# Scaling dimensions and central charge from a fixed-point tensor: a four-direction memory film

A coarse-grained tensor stores the statistical weight of a square patch of a lattice. Its eigenvalues give the scaling dimensions and the central charge of a critical point, or the number of coexisting states of an ordered phase. The smallest ordered example, a tensor with one nonzero entry per state, can be blocked by hand. A four-state model then shows the same readings at finite temperature and at its critical point.

## Model and conventions

Take a square lattice of cells as a model of a ferroelectric memory film. Each cell has one of $q$ in-plane polarisation directions, $\theta=2\pi s/q$ with $s=0,\dots,q-1$. Neighbouring cells have the clock-model energy $-J\cos(\theta-\theta')$, with $J>0$. Let $K=J/(k_BT)$.

The bond weight is the matrix

$$W_{ss'}=e^{K\cos[2\pi(s-s')/q]} .$$

Its eigenvalues are positive for $K>0$, because the power series of $e^{K\cos\theta}$ has positive Fourier coefficients. It therefore has a symmetric square root $W^{1/2}$, and each bond can be shared between its two cells:

$$T_{lurd}=\sum_s W^{1/2}_{sl}W^{1/2}_{su}W^{1/2}_{sr}W^{1/2}_{sd}.$$

The legs are ordered left, up, right, down. Joining equal legs of neighbouring tensors and summing over them restores the partition function.

For a patch of $L\times L$ cells, connect the left legs to the right legs. This gives a matrix from the upper to the lower legs,

$$M_{ud}=\sum_l T_{luld},$$

with eigenvalues $\lambda_0\ge\lambda_1\ge\dots$. For the untruncated patch, the nonzero eigenvalues of $M$ are those of $V^L$, where $V$ transfers a periodic row of $L$ cells by one lattice spacing.

## The general statement

Suppose the lattice is critical and isotropic, and is described at long distance by a conformal field theory with lowest scaling dimension $x_0=0$. Cardy's cylinder formula gives, for a ring of length $L$,

$$-\ln(\text{eigenvalue of }V)=fL+\frac{2\pi}{L}\left(x_i-\frac{c}{12}\right),$$

up to terms that vanish faster than $1/L$. Here $f$ is the bulk free energy per cell divided by $k_BT$, and $c$ is the central charge. Multiplication by the $L$ rows of the patch yields

$$\lambda_i=\exp\left[-fL^2+2\pi\left(\frac{c}{12}-x_i\right)\right]\qquad(L\to\infty).$$

The ratio of two eigenvalues removes $f$ and $c$:

$$\hat x_i(L)=\frac{1}{2\pi}\ln\frac{\lambda_0(L)}{\lambda_i(L)} .$$

The central charge needs a second patch, because one value of $\lambda_0$ contains both $f$ and $c$. In $4\ln\lambda_0(L)-\ln\lambda_0(2L)$ the area terms cancel and $3\times2\pi c/12=\pi c/2$ remains. Hence

$$\hat c(L)=\frac{2}{\pi}\left[4\ln\lambda_0(L)-\ln\lambda_0(2L)\right].$$

If the tensor is normalised so that blocking reproduces it without a prefactor, then $\lambda_0(2L)=\lambda_0(L)$. The area term is then zero, and $c=(6/\pi)\ln\lambda_0$.

Scaling dimensions also appear in the linearised blocking map. Let a block contain $b\times b$ tensors, and perturb each of them by the same small amount $g$ of a scalar scaling operator with dimension $x_i$. One insertion contributes $b^{-x_i}g$ to the coarse tensor, and there are $b^2$ insertions. Thus

$$g'=b^{2-x_i}g .$$

This count refers to scalar operators that are not total derivatives. Changes of basis on the legs are not counted as physical perturbations.

For an ordered phase, define

$$X=\frac{(\operatorname{Tr}M)^2}{\operatorname{Tr}M^2}.$$

If $q$ eigenvalues equal $\lambda$ and the others vanish, then $X=(q\lambda)^2/(q\lambda^2)=q$.

## The smallest ordered tensor

Divide $T$ by $e^{2K}$ and let $K\to\infty$. Then $W/e^K$ becomes the identity, and the tensor becomes the copy tensor

$$T^*_{lurd}=\begin{cases}1,& l=u=r=d,\\0,&\text{otherwise.}\end{cases}$$

It has $q$ nonzero entries, one for each uniformly polarised state.

**Block four tensors.** Two neighbouring outer legs form one coarse leg. Keep the pairs with equal labels, $(s,s)\to s$. This projection is an isometry, and it loses nothing for the copy tensor, whose block has equal labels on all outer legs. With the outer labels fixed, the four corner tensors are matrices in their inner labels:

$$A_{ab}=T_{luab},\quad B_{ae}=T_{aure},\quad C_{bg}=T_{lbgd},\quad D_{ge}=T_{gerd}.$$

The blocking map with $b=2$ is

$$T'_{lurd}=\operatorname{Tr}\left(A\,C\,D\,B^{\mathsf T}\right).$$

For the copy tensor with all outer labels equal to $s$, each corner matrix has a single entry 1 at position $(s,s)$, and the trace is 1. If the outer labels differ, at least one corner matrix is zero. Therefore $T'=T^*$, without a prefactor.

**Read the spectrum.** Joining left and right legs gives $M=\mathbb 1$, a $q\times q$ identity matrix. Consequently:

- $\hat x_i=0$ for $q$ levels;
- $c=(6/\pi)\ln 1=0$;
- $X=q^2/q=q$.

**Linearise the map.** Set $T=T^*+\varepsilon G$, with any tensor $G$, and hold the isometry fixed.

1. Let the outer labels all equal $s$. Replacing one corner by its perturbation gives $G_{ssss}$. There are four corners, so the first-order change is $4G_{ssss}$.
2. Let the outer labels not all be equal. Around the cycle $l,u,r,d$ there are at least two unequal neighbours. At least two corner matrices then vanish at zeroth order, and the first-order change is zero.

The linearised map thus has the eigenvalue 4 with multiplicity $q$, and the eigenvalue 0 with multiplicity $q^4-q$. The general formula with $b=2$ and $x_i=0$ gives $2^{2-0}=4$, which agrees with the nonzero part. One of the $q$ directions multiplies the whole tensor by a constant. Fixing $\operatorname{Tr}M=q$ removes it and leaves $q-1$ physical directions, which favour some polarisation states over others.

## What the eigenvalue 4 means for a bias field

Let the $q$ nonzero entries differ: $T_{ssss}=t_s$. The same block contraction gives $t_s'=t_s^4$, or

$$\ln t_s'=4\ln t_s .$$

The logarithmic bias grows with patch area, at any strength and not just to first order.

For $q=4$, apply a field $E$ along $s=0$. Each cell has an assumed dipole of one elementary charge times 0.05 nm. With $h=pE/(k_BT)$, the entries are $(e^h,1,e^{-h},1)$. After $n$ blockings, $H=4^nh$ replaces $h$, and

$$X=\frac{(2+2\cosh H)^2}{2+2\cosh2H}=\frac{4\cosh^4(H/2)}{\cosh^2H}.$$

This equals 4 at $H=0$ and tends to 1 as $H\to\infty$: the field selects one state.

At 300 K and 0.01 V/nm, the bias per cell is $h=$ 0.0193. After three blockings it is $H=$ 1.24, and the state count has fallen to $X=$ 2.36. The bias reaches one unit of $k_BT$ at a patch side of $h^{-1/2}=$ 7.19 cells. These are results of the wall-free model.

## Four states at finite temperature

Domain walls enter when $K$ is finite. For $q=4$ the clock model separates into two Ising models. Write the polarisation direction, in axes turned by 45 degrees, as $(\sigma,\tau)/\sqrt2$ with $\sigma,\tau=\pm1$. Then

$$K\cos(\theta-\theta')=\frac K2(\sigma\sigma'+\tau\tau').$$

Every patch eigenvalue of the clock model is a product of two Ising patch eigenvalues with coupling $K/2$.

**One cell.** Joining the horizontal legs gives $M=e^KW$, with eigenvalues

$$e^K\left\{4\cosh^2\tfrac K2,\;2\sinh K,\;2\sinh K,\;4\sinh^2\tfrac K2\right\}.$$

It follows that

$$\hat x_1(1)=\frac1{2\pi}\ln\coth\frac K2,\qquad X(1)=\frac4{(1+e^{-2K})^2}.$$

**Two by two cells.** A periodic row of two Ising spins has two horizontal bonds. Its transfer matrix splits into parts that are even and odd under reversal of all spins. The even part is

$$\begin{pmatrix}2e^K\cosh K&2\\2&2e^{-K}\cosh K\end{pmatrix},$$

with largest eigenvalue

$$\mu=2\cosh^2K+2\sqrt{\cosh^4K-\sinh^2K}.$$

The largest odd eigenvalue is $\nu=2e^K\sinh K$. The patch has two rows, so

$$\hat x_1(2)=\frac1\pi\ln\frac\mu\nu .$$

Now assume a coupling $J=$ 40 meV. At 300 K this gives $K=$ 1.55. The two closed forms yield $\hat x_1(1)=$ 0.0688 and $\hat x_1(2)=$ 0.0313. The corresponding state counts are $X(1)=$ 3.66 and $X(2)=$ 3.95, moving towards the fixed-point value 4.

## Larger patches: ordered and critical

Kaufman's solution of the periodic Ising model supplies the largest even and odd eigenvalues for any $L$. At coupling $K/2$, define $\gamma(k)\ge0$ by

$$\cosh\gamma(k)=\cosh K\coth K-\cos k .$$

For $\sinh K\ge1$, the patch eigenvalues are

$$\ln\lambda_{\rm even}=L\left[\frac L2\ln(2\sinh K)+\frac12\sum_{j=1}^{L}\gamma\left(\frac{(2j-1)\pi}{L}\right)\right],$$

$$\ln\lambda_{\rm odd}=L\left[\frac L2\ln(2\sinh K)+\frac12\sum_{j=0}^{L-1}\gamma\left(\frac{2\pi j}{L}\right)\right].$$

For the clock model, $\ln\lambda_0=2\ln\lambda_{\rm even}$ and $\ln\lambda_1=\ln\lambda_{\rm even}+\ln\lambda_{\rm odd}$.

**Ordered side, $\sinh K>1$.** The function $\gamma$ is smooth, periodic and positive. Both sums approach $(L/2\pi)\int_0^{2\pi}\gamma\,dk$ faster than any power of $1/L$, by the Euler–Maclaurin formula. Hence $\hat x_1\to0$ and $\hat c\to0$.

The four leading levels have $\hat x=0,\hat x_1,\hat x_1,2\hat x_1$, and all four readings tend to zero. The remaining Ising eigenvalues contain even numbers of excitations. In each sector their total weight relative to the leading one is at most $(1+e^{-L\gamma(0)})^L-1$, which tends to zero. Therefore $X\to4$.

**Critical point, $\sinh K=1$.** Here $K_c=\ln(1+\sqrt2)$, and $\cosh\gamma=2-\cos k$ gives $\gamma\simeq|k|$ near $k=0$. The slope jumps there, and the Euler–Maclaurin formula gives

$$\sum_{\rm even}\gamma=\frac{L}{2\pi}\int_0^{2\pi}\gamma\,dk+\frac{\pi}{6L}+O(L^{-3}),$$

$$\sum_{\rm odd}\gamma=\frac{L}{2\pi}\int_0^{2\pi}\gamma\,dk-\frac{\pi}{3L}+O(L^{-3}).$$

The constant term in $\ln\lambda_{\rm even}$ is $\pi/12$. Setting it equal to $2\pi c/12$ gives $c=1/2$ for one Ising model and $c=1$ for the four-state clock model. The difference of the sums gives

$$x_1=\frac{L}{2\pi}\cdot\frac12\left(\frac{\pi}{6L}+\frac{\pi}{3L}\right)=\frac18 .$$

The table compares the assumed film at 300 K with the same model at $K_c$. For the assumed coupling, the critical temperature is 527 K.

| $L$ | $\hat x_1$, ordered | $\hat c$, ordered | $\hat x_1$, critical | $\hat c$, critical |
|---:|---:|---:|---:|---:|
| 1 | 0.0688 | 0.850 | 0.1403 | 1.135 |
| 2 | 0.0313 | 0.468 | 0.1387 | 1.187 |
| 4 | 0.00421 | 0.0668 | 0.1289 | 1.056 |
| 8 | 6.14 × 10⁻⁵ | 9.82 × 10⁻⁴ | 0.1258 | 1.012 |

At $L=$ 64 the critical readings are $\hat x_1=$ 0.125013 and $\hat c=$ 1.00018, in agreement with $1/8$ and 1 to within one part in a thousand. The ordered readings fall towards the copy-tensor values $x_1=0$ and $c=0$.

Reading $\hat x_1$ from Kaufman's even and odd eigenvalues is illustrated here for four patch sides $L$, as a function of temperature up to the critical point, with $J=$ 40 meV held fixed. Below the critical temperature, larger patches bring the reading down towards zero. Close to 527 K the curves draw together near $1/8$, and the rise is steepest for the largest patch.

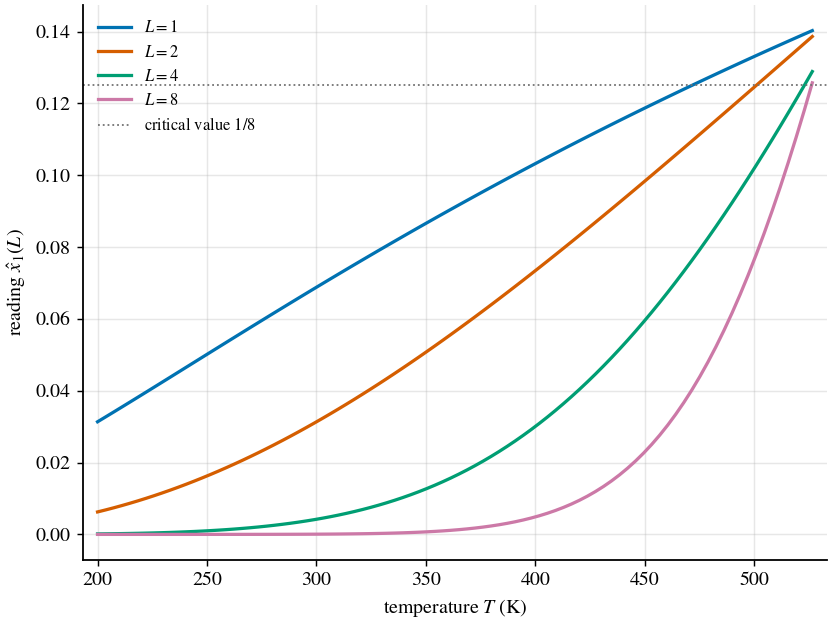

## Exercise

In the wall-free four-state model, let strain raise the energy of states 1 and 3 by an assumed 1 meV per cell at 300 K. Find $X$ after three blockings and its limit for large patches.

**Solution.** The initial entries are $(1,w,1,w)$ with $w=e^{-U/(k_BT)}$. Three blockings replace $w$ by $w_3=w^{4^3}$. Since $M$ is diagonal,

$$X=\frac{(2+2w_3)^2}{2+2w_3^2}=\frac{2(1+w_3)^2}{1+w_3^2}.$$

The result is $X=$ 2.33. Further blocking sends $w_n$ to zero and $X$ to 2. Strain removes two of the four states, while the two favoured opposite polarisations remain degenerate.